# Range of the linear formula for a relaxation-volume shift

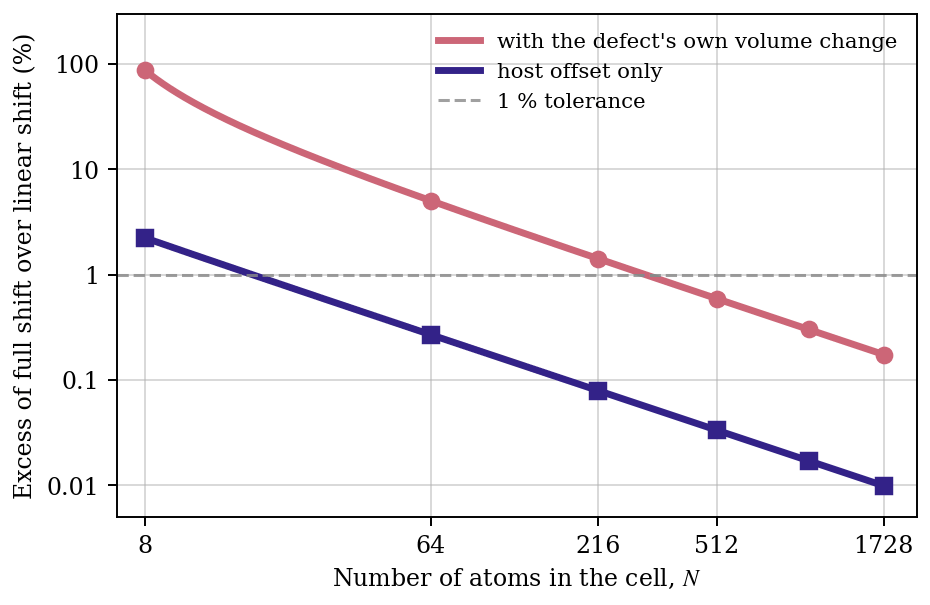

The relaxation volume of a charged defect in a periodic cell depends on the convention for the mean electrostatic potential. If two conventions differ by an offset $\Delta$ that varies as the inverse of the cell volume, their relaxation volumes differ, to linear order, by

$$s=\frac{q\Delta_0}{B},$$

where $q$ is the defect charge in units of $e$, $\Delta_0$ the offset at the reference volume and $B$ the host bulk modulus. For N⁺ in compressed diamond, a density-functional calculation in a minimal basis gives $s=-0.65$ Å³. The figure shows by what percentage the shift exceeds $s$ when a model cell is relaxed fully.

The dark blue curve relaxes a host cell that feels only the offset. The salmon curve also includes the defect's own linear volume change, $v_d=-5.35$ Å³. Both conventions share this contribution, yet it moves the 1 % crossing from between the first two markers to between the third and fourth. A common contribution would cancel from the difference if the response were linear. Here it sets the strain at which the response is sampled.

Let $x$ be the relaxed volume divided by the reference volume, $N$ the number of atoms and $\omega_0=5.67$ Å³ the reference volume per atom. With a host energy proportional to $x\ln x-x$ and a defect energy proportional to $1/x$, equilibrium requires

$$x^2\ln x=c,\qquad c=\frac{v}{N\omega_0},$$

where $v$ is the total linear volume change. The linear formula assumes $dx/dc=1$. The actual slope is

$$\frac{dx}{dc}=\frac{1}{x(1+2\ln x)}\approx 1-3c .$$

Changing the convention moves $v$ from $v_d$ to $v_d+s$. The fractional excess is therefore about $-3\bar c$, with $\bar c$ taken midway:

$$\text{excess}\approx-\frac{3\,(v_d+s/2)}{N\omega_0}\approx\frac{300\,\%}{N}.$$

This is the straight right-hand part of the salmon curve, which falls one decade for each tenfold increase in $N$. Setting $v_d=0$ gives the dark blue line, lower by a factor $1+2v_d/s\approx18$. That factor can be checked against the vertical distance between the last two markers.

**Range.** For a 1 % tolerance, the linear formula is good enough above roughly 300 atoms. Of the cubic cells marked, 512 atoms is the first that qualifies. The criterion behind this number is a strain: the magnitude of the linear volume change, as a fraction of the cell volume, must stay below about one third of the tolerated relative error. A defect with twice the volume change needs a cell about twice as large.

The estimate $300\,\%/N$ has a range of its own. For a 10 % tolerance it asks for 30 atoms, while the salmon curve crosses that level slightly later. At eight atoms it predicts 38 %; the leftmost circle stands at more than twice that height. The upward bend comes from the denominator $1+2\ln x$, which vanishes at $x=e^{-1/2}$. There $c=-1/(2e)\approx-0.18$, and for more negative $c$ the model has no equilibrium volume at all. The eight-atom cell, at $c\approx-0.13$, is already well on the way to this limit, so adding the next term of the series would be a poor repair. The full condition must be solved.

The sign of $v_d$ matters too. For a defect that expands the cell strongly, $\bar c$ is positive and the linear formula overestimates the magnitude of the shift.

These limits belong to the model, which assigns the defect's own volume change the same $1/x$ energy as the offset. They also take $v_d$ from an unconverged eight-atom calculation with atoms held at ideal fractional positions. A better $v_d$ would move the threshold in $N$ nearly in proportion; a different volume dependence of the defect energy would change the factor 3.